\section{The effective-medium cohesive function}

\subsection{Premises and conventions}

The embedding energy $\Delta E$ of an atom in a host is the ground-state energy of the combined system minus the energy of the host and the energy $E_{\rm at}$ of the free atom. Binding corresponds to $\Delta E<0$. The atom consists of a point charge $Z$ (a nucleus or ion core) at the origin and $Z$ electrons. All positive charges are held fixed and the temperature is zero. We use Hartree atomic units, count electron densities as positive, and take the electrostatic potential $\phi$ to be positive near a positive charge.

By the Hohenberg--Kohn variational principle, the ground-state electron density in the field of a positive charge density $p$ minimises, at fixed electron number,
\begin{equation}
E[n]=G[n]+U[p-n],\qquad
U[\rho]=\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:emt-functional}
\end{equation}
Here $G$ is the sum of the kinetic and exchange--correlation energies, and the self-energies of point charges are omitted. With $G'[n]$ for the functional derivative $\delta G/\delta n(\mathbf r)$, the minimum obeys the Euler equation
\begin{equation}
G'[n]-\phi=\mu ,
\label{eq:emt-euler}
\end{equation}
where $\phi$ is the potential of $p-n$ and $\mu$ is the chemical potential. Since $U$ is quadratic,
\begin{equation}
U[\rho_1+\rho_2]=U[\rho_1]+U[\rho_2]+\int\rho_1\phi_2\,d^3r ,
\label{eq:emt-cross}
\end{equation}
with $\phi_2$ the potential of $\rho_2$. The embedding energy is derived under four premises.
\begin{enumerate}
\item[(i)] The host is an extended metal that screens the atom completely. The induced density and potential decay fast enough for their volume integrals to converge.
\item[(ii)] $G$ can be expanded in small changes of the density, and the second variation of $E$ at fixed electron number is positive definite.
\item[(iii)] $G$ couples densities over a short range, so that the host electron density $n_h$ enters through its values near the atom. There we write $n_h=\bar n+\delta n$ with a constant $\bar n$, and drop terms of second order in $\delta n$.
\item[(iv)] The positive charges of the host lie outside the region in which the atom-induced potential differs from zero.
\end{enumerate}

\subsection{The atom in jellium}

The reference host is jellium, with $p=n=\bar n$. It has $\phi=0$ and therefore $\mu=G'[\bar n]$. Inserting the atom changes the electron density by $\Delta n$ and the charge density by
\begin{equation}
\Delta\rho=Z\delta(\mathbf r)-\Delta n,\qquad \int\Delta n\,d^3r=Z .
\end{equation}
The potential of $\Delta\rho$ is the atom-induced potential $\Delta\phi$. Both $\Delta n$ and $\Delta\phi$ depend on $\bar n$, and we take them to be spherically symmetric. By premise (i) they vanish far from the atom, so $\mu$ is unchanged. Subtracting the Euler equations with and without the atom gives
\begin{equation}
G'[\bar n+\Delta n]-G'[\bar n]=\Delta\phi .
\label{eq:emt-induced}
\end{equation}
It is convenient to define, for this fixed $\Delta n$, the functional
\begin{equation}
W[n]=G[n+\Delta n]-G[n],
\end{equation}
so that Eq.~\eqref{eq:emt-induced} reads $W'[\bar n]=\Delta\phi$. The unperturbed jellium has no net charge density, so the cross term of Eq.~\eqref{eq:emt-cross} is absent, and the embedding energy in jellium is
\begin{equation}
\Delta E_{\rm hom}(\bar n)=W[\bar n]+U[\Delta\rho]-E_{\rm at}.
\label{eq:emt-hom}
\end{equation}

\subsection{The atom in an inhomogeneous host}

Let the host now have positive charge density $p$, ground-state electron density $n_h$, potential $\phi_h$ and chemical potential $\mu_h$. For the host with the atom we use the trial density
\begin{equation}
n_t=n_h+\Delta n ,
\end{equation}
which contains the right number of electrons. The total charge density is then $(p-n_h)+\Delta\rho$. Equations~\eqref{eq:emt-functional} and \eqref{eq:emt-cross} give the trial embedding energy
\begin{equation}
\Delta E_t=W[n_h]+U[\Delta\rho]+\int\Delta\phi\,(p-n_h)\,d^3r-E_{\rm at}.
\end{equation}
Subtracting Eq.~\eqref{eq:emt-hom} removes $U[\Delta\rho]$ and $E_{\rm at}$:
\begin{equation}
\Delta E_t=\Delta E_{\rm hom}(\bar n)+W[n_h]-W[\bar n]+\int\Delta\phi\,(p-n_h)\,d^3r .
\label{eq:emt-trial}
\end{equation}
By premises (ii) and (iii) we may expand $W$ about $\bar n$, and its first derivative there is known from Eq.~\eqref{eq:emt-induced}:
\begin{equation}
W[n_h]-W[\bar n]=\int\Delta\phi\,\delta n\,d^3r+O(\delta n^2).
\label{eq:emt-expand}
\end{equation}

Next we show that relaxing the trial density does not change the energy at first order. The amount by which $n_t$ fails to satisfy the Euler equation is
\begin{equation}
f=G'[n_t]-\phi_h-\Delta\phi-\mu_h=W'[n_h]-W'[\bar n].
\end{equation}
The second form follows from the Euler equation of the host, $G'[n_h]-\phi_h=\mu_h$, and from Eq.~\eqref{eq:emt-induced}. It shows that $f$ is of first order in $\delta n$. Adding to $n_t$ a density $\chi$ of zero integral changes the energy by
\begin{equation}
\int f\chi\,d^3r+\frac12\iint\chi(\mathbf r)K(\mathbf r,\mathbf r')\chi(\mathbf r')\,d^3r\,d^3r'+O(\chi^3),
\end{equation}
where $K$ is the second variation of $E$; the constant $\mu_h$ in $f$ contributes nothing because $\chi$ integrates to zero. By premise (ii), $K$ can be inverted on such densities, and the minimum lies at $\chi=-K^{-1}f$. Hence, to leading order,
\begin{equation}
\Delta E-\Delta E_t=-\frac12\iint f(\mathbf r)K^{-1}(\mathbf r,\mathbf r')f(\mathbf r')\,d^3r\,d^3r'=O(\delta n^2).
\end{equation}
Combining this with Eqs.~\eqref{eq:emt-trial} and \eqref{eq:emt-expand}, we obtain
\begin{equation}
\Delta E=\Delta E_{\rm hom}(\bar n)+\int\Delta\phi\,\delta n\,d^3r+\int\Delta\phi\,(p-n_h)\,d^3r+O(\delta n^2).
\label{eq:emt-first}
\end{equation}
Both integrals are of first order in the inhomogeneity. The second equals $\int\phi_h\Delta\rho\,d^3r$ by the symmetry of the Coulomb kernel; $\Delta\rho$ is neutral, and $\phi_h=G'[n_h]-\mu_h$ differs from a constant by a term of order $\delta n$.

\subsection{The cohesive function}

The reference density is still free. We fix it by requiring the first integral in Eq.~\eqref{eq:emt-first} to vanish. For $\alpha\neq0$ this gives
\begin{equation}
\bar n=\frac1\alpha\int\Delta\phi\,n_h\,d^3r,\qquad
\alpha(\bar n)=\int\Delta\phi\,d^3r .
\label{eq:emt-average}
\end{equation}
Thus $\bar n$ is the host density averaged with the atom-induced potential as weight. Because $\Delta\phi$ depends on $\bar n$, Eq.~\eqref{eq:emt-average} is a self-consistency condition. In the second integral of Eq.~\eqref{eq:emt-first}, the part containing $p$ vanishes by premise (iv), and the part containing $n_h$ equals $-\alpha\bar n$. To first order, therefore, $\Delta E=E_c(\bar n)$, with the cohesive function
\begin{equation}
\boxed{E_c(\bar n)=\Delta E_{\rm hom}(\bar n)-\alpha(\bar n)\,\bar n .}
\label{eq:emt-cohesive}
\end{equation}
The term $-\alpha\bar n$ removes the interaction of the atom with the positive background, which is present in jellium and absent around the atom in the host. The function $E_c$ is a property of the atom in jellium, and the host enters through the single number $\bar n$.

The two terms of Eq.~\eqref{eq:emt-cohesive} are related. Equation~\eqref{eq:emt-first} was obtained without premise (iv), so it applies to a host that is itself jellium, of density $\bar n+\epsilon$. Then $p=n_h$ and $\delta n=\epsilon$, and the equation becomes $\Delta E_{\rm hom}(\bar n+\epsilon)=\Delta E_{\rm hom}(\bar n)+\alpha\epsilon+O(\epsilon^2)$. It follows that
\begin{equation}
\alpha=\frac{d\Delta E_{\rm hom}}{d\bar n},\qquad
\frac{dE_c}{d\bar n}=-\bar n\,\frac{d\alpha}{d\bar n}.
\label{eq:emt-slope}
\end{equation}
Consequently $E_c$ is stationary at a density $n_0>0$ where $\alpha'(n_0)=0$. Its curvature there is $-n_0\alpha''(n_0)$, so a maximum of $\alpha$ gives a minimum of $E_c$.

\subsection{Neutral sphere, bulk modulus and neighbour distance}

Two further premises define the effective-medium model of an elemental crystal with equivalent atoms.
\begin{enumerate}
\item[(v)] Each atom occupies a neutral sphere of radius $s$, whose volume $\Omega=4\pi s^3/3$ is the volume per atom. The electron density in it is $\bar n+\Delta n$, where the constant $\bar n$ represents the electrons of the other atoms.
\item[(vi)] The energy per atom, measured from free atoms, is the function $E_c(\bar n)$ of Eq.~\eqref{eq:emt-cohesive}. It has a minimum of positive curvature at $n_0$, near which $\bar n$ is a smooth function of $s$ with nonzero slope.
\end{enumerate}
Neutrality of the sphere and Gauss's law give
\begin{equation}
\frac{4\pi s^3}{3}\,\bar n=Z-\int_{r<s}\Delta n\,d^3r=-s^2\left.\frac{\partial\Delta\phi}{\partial r}\right|_{r=s}.
\label{eq:emt-neutral}
\end{equation}
This relation defines $\bar n(s)$ and makes $E_c$ a function of $s$. Since $d\Omega=4\pi s^2ds$, the pressure is
\begin{equation}
P=-\frac{dE_c}{d\Omega}=-\frac{1}{4\pi s^2}\frac{dE_c}{ds}
=-\frac{1}{4\pi s^2}\frac{dE_c}{d\bar n}\frac{d\bar n}{ds}.
\end{equation}
It vanishes at the minimum of $E_c$, so the equilibrium radius $s_0$ is fixed by $\bar n(s_0)=n_0$. The bulk modulus at radius $s$ is
\begin{equation}
-\Omega\frac{dP}{d\Omega}=\frac s3\frac{d}{ds}\left(\frac{1}{4\pi s^2}\frac{dE_c}{ds}\right)
=\frac{1}{12\pi s}\frac{d^2E_c}{ds^2}-\frac{1}{6\pi s^2}\frac{dE_c}{ds}.
\end{equation}
At $s_0$ the last term is zero. With $\eta=-d\ln\bar n/ds$ evaluated at $s_0$, the chain rule then gives
\begin{equation}
\boxed{B=\frac{1}{12\pi s_0}\left.\frac{d^2E_c}{ds^2}\right|_{s_0}
=\frac{\eta^2n_0^2}{12\pi s_0}\left.\frac{d^2E_c}{d\bar n^2}\right|_{n_0}.}
\label{eq:emt-bulk}
\end{equation}
The fcc cubic cell of edge $a$ holds four atoms, so $a^3=16\pi s_0^3/3$. Nearest neighbours are half a face diagonal apart, at the distance
\begin{equation}
\boxed{d=\frac{a}{\sqrt2}=\frac{1}{\sqrt2}\left(\frac{16\pi}{3}\right)^{1/3}s_0=1.809\,s_0 .}
\label{eq:emt-fcc}
\end{equation}

\subsection{Illustration: interstitial hydrogen in a model of palladium}

The host is a model fcc metal whose bulk modulus is taken from Pd. The other parameters are assumed, and the results belong to the model. Numbers are given in eV and \AA, with the factor $e^2=14.4$~eV\,\AA\ restored in $\alpha$.

\paragraph{Host.}
The metal atom has an assumed ionic charge $Z_M=10$ and the assumed screened form
\begin{equation}
\Delta\phi_M=\frac{Z_M}{r}e^{-\lambda r},\qquad
\Delta n_M=\frac{Z_M\lambda^2}{4\pi r}e^{-\lambda r},
\end{equation}
where $\lambda$ depends on $\bar n$. We assume that the minimum of its cohesive function lies at $n_0=0.04$~\AA$^{-3}$ and that $\lambda=3$~\AA$^{-1}$ there. Since $\alpha=4\pi Z_M/\lambda^2$ for this atom and $\alpha'(n_0)=0$, $\lambda$ is stationary at $n_0$ and can be held constant in computing $\eta$. Equation~\eqref{eq:emt-neutral} gives
\begin{equation}
n_0=\frac{3Z_M(1+\lambda s_0)e^{-\lambda s_0}}{4\pi s_0^3},\qquad
\eta=\frac{3}{s_0}+\frac{\lambda^2s_0}{1+\lambda s_0}.
\end{equation}
The solution is $s_0=1.517$~\AA, with $\eta=4.44$~\AA$^{-1}$. By Eq.~\eqref{eq:emt-fcc}, $d=2.75$~\AA\ and $a=3.88$~\AA.

The compiled room-temperature elastic constants of Pd (Blaschke) are $C_{11}=227.1$~GPa and $C_{12}=176.04$~GPa. For a cubic crystal $B=(C_{11}+2C_{12})/3$, here $193$~GPa, which we adopt for the static model lattice. Equation~\eqref{eq:emt-bulk} then fixes the curvature at the minimum: $d^2E_c/ds^2=68.9$~eV\,\AA$^{-2}$, or $n_0^2\,d^2E_c/d\bar n^2=3.50$~eV.

\paragraph{Hydrogen.}
With $u=\bar n/n_{\rm H}$, we assume the jellium embedding energy
\begin{equation}
\Delta E_{\rm hom}=E_0+E_2\,(1+2u\ln u-u^2)+\alpha_{\rm H}\bar n ,
\end{equation}
with the assumed values $E_0=-2.5$~eV, $E_2=0.1$~eV, $n_{\rm H}=0.07$~\AA$^{-3}$ and $\alpha_{\rm H}=25$~eV\,\AA$^3$. Equations~\eqref{eq:emt-slope} and \eqref{eq:emt-cohesive} give
\begin{equation}
\alpha=\alpha_{\rm H}+\frac{2E_2}{n_{\rm H}}(1+\ln u-u),\qquad
E_c=E_0+E_2(u-1)^2 .
\label{eq:emt-hydrogen}
\end{equation}
The screening electron is assumed to fill a sphere of radius $R$ uniformly. Then $\Delta\phi=0$ for $r>R$, while inside
\begin{equation}
\Delta\phi=\frac1r-\frac{3}{2R}+\frac{r^2}{2R^3},\qquad
\alpha=\frac{2\pi}{5}R^2 .
\label{eq:emt-radius}
\end{equation}
Equating the two expressions for $\alpha$ determines $R(\bar n)$.

\paragraph{Site average.}
The octahedral site has $N=6$ metal neighbours at the distance $D=a/2$, and the tetrahedral site has $N=4$ at $D=\sqrt3\,a/4$. We hold these atoms at their lattice positions and take $n_h$ to be the sum of their densities $\Delta n_M$, so that $n_h(0)=N\Delta n_M(D)$. For $r<D$ this sum obeys $\nabla^2n_h=\lambda^2n_h$. Its mean over a spherical surface of radius $r$ is the regular radial solution, $n_h(0)\sinh(\lambda r)/(\lambda r)$. For $R<D$, Green's identity and Poisson's equation $\nabla^2\Delta\phi=-4\pi\Delta\rho$ give
\begin{equation}
\int\Delta\phi\,n_h\,d^3r=\frac{1}{\lambda^2}\int n_h\nabla^2\Delta\phi\,d^3r
=\frac{4\pi}{\lambda^2}\left[\int n_h\Delta n\,d^3r-n_h(0)\right].
\end{equation}
There is no surface term, because $\Delta\phi$ and its gradient vanish at $R$. The last integral is the mean of $n_h$ over the screening sphere, $3n_h(0)(x\cosh x-\sinh x)/x^3$ with $x=\lambda R$. Dividing by $\alpha$ turns Eq.~\eqref{eq:emt-average} into
\begin{equation}
\bar n=n_h(0)\,\frac{10}{x^2}\left[\frac{3(x\cosh x-\sinh x)}{x^3}-1\right].
\label{eq:emt-site}
\end{equation}
Solving Eqs.~\eqref{eq:emt-hydrogen}, \eqref{eq:emt-radius} and \eqref{eq:emt-site} together gives the following values.
\begin{center}
\begin{tabular}{lcc}
\hline
 & octahedral & tetrahedral\\
\hline
$D$ (\AA) & $1.94$ & $1.68$\\
$R$ (\AA) & $1.17$ & $1.14$\\
$n_h(0)$ (\AA$^{-3}$) & $0.065$ & $0.110$\\
$\bar n$ (\AA$^{-3}$) & $0.102$ & $0.167$\\
$\Delta E_{\rm hom}$ (eV) & $0.042$ & $1.625$\\
$\alpha\bar n$ (eV) & $2.521$ & $3.932$\\
$E_c$ (eV) & $-2.479$ & $-2.307$\\
\hline
\end{tabular}
\end{center}
At both sites $R<D$, so premise (iv) holds for the hydrogen atom. Both averaged densities exceed $n_{\rm H}$ and lie on the rising branch of $E_c$, where the lower density gives the stronger binding. To first order in the inhomogeneity, hydrogen in the unrelaxed model lattice is therefore bound more strongly at the octahedral site than at the tetrahedral site, by $0.17$~eV.

The plot below shows the cohesive function of hydrogen, Eq.~\eqref{eq:emt-hydrogen}, for $E_0=-2.5$~eV, $E_2=0.1$~eV and $n_{\rm H}=0.07$~\AA$^{-3}$, with the two sites marked at their self-consistent densities $\bar n$. The octahedral site lies only $0.021$~eV above the minimum, while the higher density at the tetrahedral site places it $0.19$~eV above.

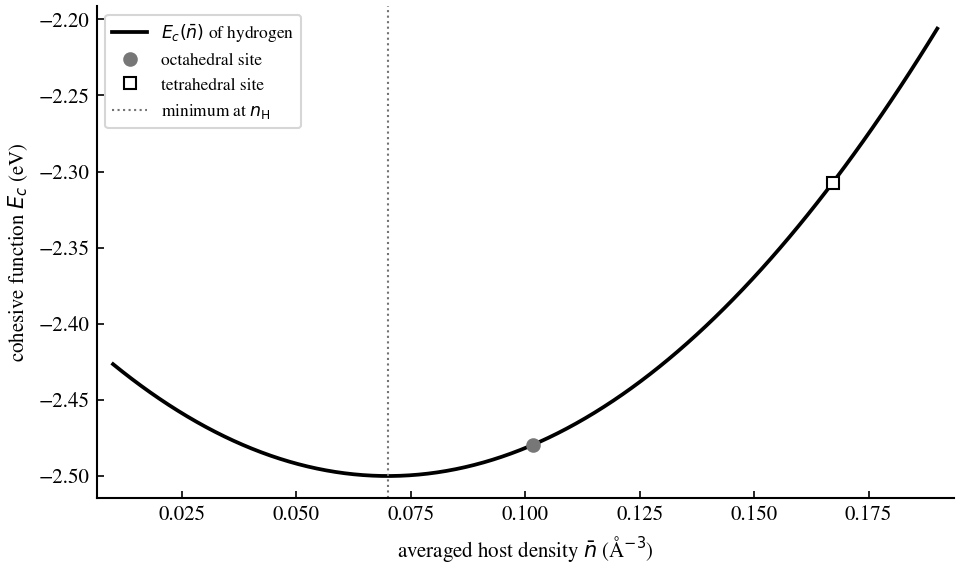

